# Vacancy charge and transport from GeO₂ growth

## Problem

Germanium is oxidised at 650 °C under three oxygen pressures $p$. Run A is in 100 Pa O₂ (1 mbar). In runs B and C a redox buffer gas sets the oxygen potential, given as the equivalent O₂ pressure. The readings are made up for this exercise and rounded to whole nanometres.

| Run | $p$ / Pa | $x$ / nm at 3600 s | $x$ / nm at 7200 s | $x$ / nm at 14400 s |
|---|---|---|---|---|
| A | 100 | 101 | 141 | 200 |
| B | 10⁻¹⁴ | 82 | 117 | 166 |
| C | 10⁻¹² | 93 | 130 | 185 |

Each thickness has an independent standard error $\sigma=$ 1 nm, rounding included. Times and pressures are taken as exact. The volume per GeO₂ formula unit is assumed to be $\Omega=$ 0.05 nm³.

**Find:**

1. the vacancy charge number $z$, out of 0, 1 and 2;
2. the oxygen pressure $p_{\rm eq}$ of the Ge/GeO₂ equilibrium;
3. the product $D_VC_i$ of vacancy diffusivity and vacancy concentration at the Ge interface;
4. the standard errors of the results.

**Premises:**

- Oxygen moves through the oxide by one species of vacancy, of charge $+z|e|$ relative to the occupied site.
- Vacancies and electrons are dilute and obey mass action and the Einstein relation.
- The oxide is locally neutral, $n=zC$, and carries no net current. Electrons diffuse much faster than vacancies.
- Both boundaries are in local equilibrium. The buffer gas adds no other defects.
- The vacancy flux is uniform across the film at each instant. No oxide evaporates, and $x(0)=0$.

## Growth law

**Boundary concentrations.** A vacancy forms by

$$\mathrm{O_O}\rightleftharpoons V^{z+}+z\,e^-+\tfrac12\mathrm{O_2},\qquad C\,n^z p^{1/2}=K.$$

With $n=zC$ for $z>0$, and no electron factor for $z=0$, $C^{z+1}\propto p^{-1/2}$. The Ge interface has $C=C_i$ at $p_{\rm eq}$, so the gas surface has

$$C_s=C_i\left(\frac{p_{\rm eq}}{p}\right)^{1/m},\qquad m=2(z+1).$$

**Flux.** Let $y$ run from the Ge interface to the gas surface, let $C'=dC/dy$, and let $\varepsilon=|e|E/k_BT$ for the field $E$. For $z>0$,

$$J_V=-D_VC'+zD_VC\varepsilon,\qquad J_e=-D_en'-D_en\varepsilon.$$

Zero current means $zJ_V=J_e$. With $n=zC$ this gives

$$\varepsilon=-\frac{D_e-D_V}{D_e+zD_V}\,\frac{C'}{C}.$$

For $D_e/D_V\to\infty$, $\varepsilon\to-C'/C$ and

$$J_V=-(z+1)D_VC'.$$

For $z=0$ this is Fick's law. For $z=2$ the field raises the flux to three times the Fick value.

**Growth.** Each new GeO₂ unit at the Ge interface takes two oxygens from the oxide and leaves two vacancies. Uniform flux makes $C$ linear in $y$, hence

$$\frac{dx}{dt}=\frac{\Omega J_V}{2}=\frac{(z+1)\Omega D_V(C_i-C_s)}{2x}.$$

Integration from $x(0)=0$ gives $x^2=kt$ with

$$k=A\left[1-\left(\frac{p_{\rm eq}}{p}\right)^{1/m}\right],\qquad A=(z+1)\,\Omega D_VC_i.$$

## Step 1: rate constants

Put $x=\kappa\sqrt t$ with $\kappa=\sqrt k$. Least squares with equal errors in $x$ gives

$$\kappa=\frac{\sum_i x_i\sqrt{t_i}}{\sum_i t_i},\qquad \sigma_\kappa=\frac{\sigma}{\sqrt{\sum_i t_i}},\qquad \sigma_k=2\kappa\,\sigma_\kappa.$$

The middle formula follows from $\partial\kappa/\partial x_i=\sqrt{t_i}/\sum_j t_j$; the last is first order in $\sigma_\kappa$.

| Run | $k$ / (nm² s⁻¹) | $\sigma_k$ / (nm² s⁻¹) |
|---|---|---|
| A | 2.78 | 0.021 |
| B | 1.90 | 0.017 |
| C | 2.37 | 0.019 |

## Step 2: charge

The ratio

$$w=\frac{k_A-k_C}{k_A-k_B}=\frac{p_C^{-1/m}-p_A^{-1/m}}{p_B^{-1/m}-p_A^{-1/m}}$$

contains neither $A$ nor $p_{\rm eq}$, so it tests $m$ alone. Its differential is

$$dw=\frac{(1-w)\,dk_A+w\,dk_B-dk_C}{k_A-k_B}.$$

The three runs are independent, therefore

$$\sigma_w=\frac{\sqrt{(1-w)^2\sigma_{k_A}^2+w^2\sigma_{k_B}^2+\sigma_{k_C}^2}}{k_A-k_B}.$$

The data give $w=$ 0.466 with $\sigma_w=$ 0.027. The model gives:

| $z$ | $m$ | $w$ |
|---|---|---|
| 0 | 2 | 0.100 |
| 1 | 4 | 0.316 |
| 2 | 6 | 0.463 |

The value for $z=2$ lies within one standard error of the data. Those for $z=0$ and $z=1$ lie more than five away. Of the three candidates, $z=2$ is selected, and the growth law becomes

$$\boxed{x^2=3\,\Omega D_VC_i\left[1-\left(\frac{p_{\rm eq}}{p}\right)^{1/6}\right]t}$$

The 3 is the ambipolar factor. The 2 from integrating $x\,dx$ cancels the two oxygens per formula unit.

Only the curve for $z=2$ meets the point of run C; those for $z=0$ and $z=1$ pass above it. The curves show the rate constant $k$ against the oxygen pressure $p$ at 650 °C, with $A$ and $p_{\rm eq}$ set separately for each $z$ so that all three pass through runs A and B.

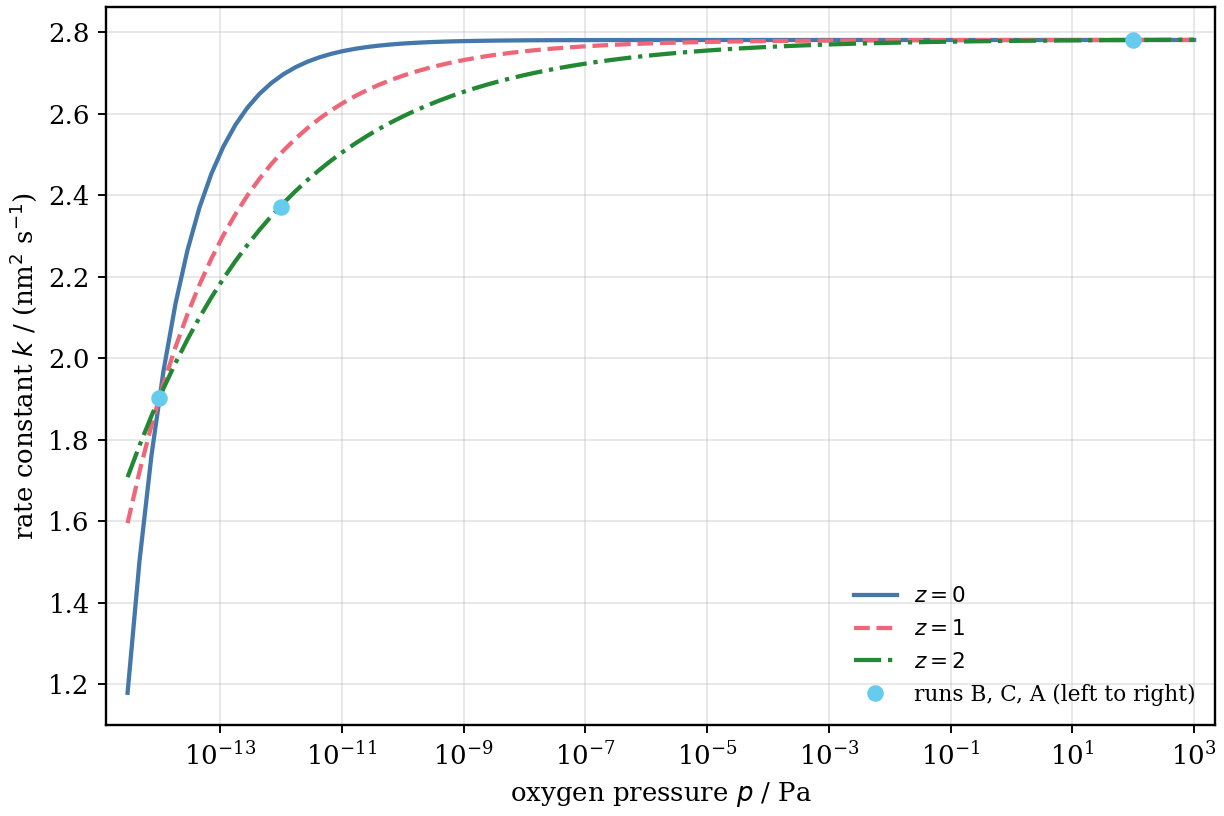

## Step 3: equilibrium pressure and transport product

Let $s=(p_B/p_A)^{1/6}$ and $r=(p_{\rm eq}/p_B)^{1/6}$. Then $k_A=A(1-sr)$ and $k_B=A(1-r)$. Solving the pair,

$$r=\frac{k_A-k_B}{k_A-sk_B},\qquad A=\frac{k_A-sk_B}{1-s},$$

$$p_{\rm eq}=p_Br^6,\qquad D_VC_i=\frac{A}{3\Omega}.$$

Numerically, $r=$ 0.316 and $A=$ 2.78 nm² s⁻¹. Hence

- $p_{\rm eq}=$ 9.96 × 10⁻¹⁸ Pa;
- $D_VC_i=$ 18.6 nm⁻¹ s⁻¹, for the assumed $\Omega$.

Replacing $C_i$ by $\lambda C_i$ and $D_V$ by $D_V/\lambda$ leaves every $k$ unchanged. These thicknesses therefore fix the product, not its two factors.

## Step 4: errors of the parameters

Differentiating $\ln p_{\rm eq}=\ln p_B+6\ln r$ gives

$$d\ln p_{\rm eq}=6g\,(d\ln k_A-d\ln k_B),$$

$$g=\frac{(1-s)\,k_Ak_B}{(k_A-k_B)(k_A-sk_B)}.$$

A relative error in $k_A/k_B$ is thus multiplied by $6g=$ 13.0. Since $d\ln k=2\,d\kappa/\kappa$ and all runs share the same times,

$$\frac{\sigma_{p_{\rm eq}}}{p_{\rm eq}}=12\,g\,\sigma_\kappa\sqrt{\frac1{k_A}+\frac1{k_B}}.$$

For the product, $dA=(dk_A-s\,dk_B)/(1-s)$, so at fixed $\Omega$

$$\frac{\sigma_{D_VC_i}}{D_VC_i}=\frac{2\sigma_\kappa\sqrt{k_A+s^2k_B}}{k_A-sk_B}.$$

To first order the relative standard errors are 15 % for $p_{\rm eq}$ and 0.76 % for $D_VC_i$. A relative change in the assumed $\Omega$ changes $D_VC_i$ by the inverse factor and leaves $p_{\rm eq}$ and $z$ untouched.

At 1 mbar, $(p_{\rm eq}/p_A)^{1/6}=$ 6.8 × 10⁻⁴. This is smaller than the relative standard error of $k_A$, 0.0076. Run A by itself therefore does not resolve $p_{\rm eq}$; the contrast with run B does.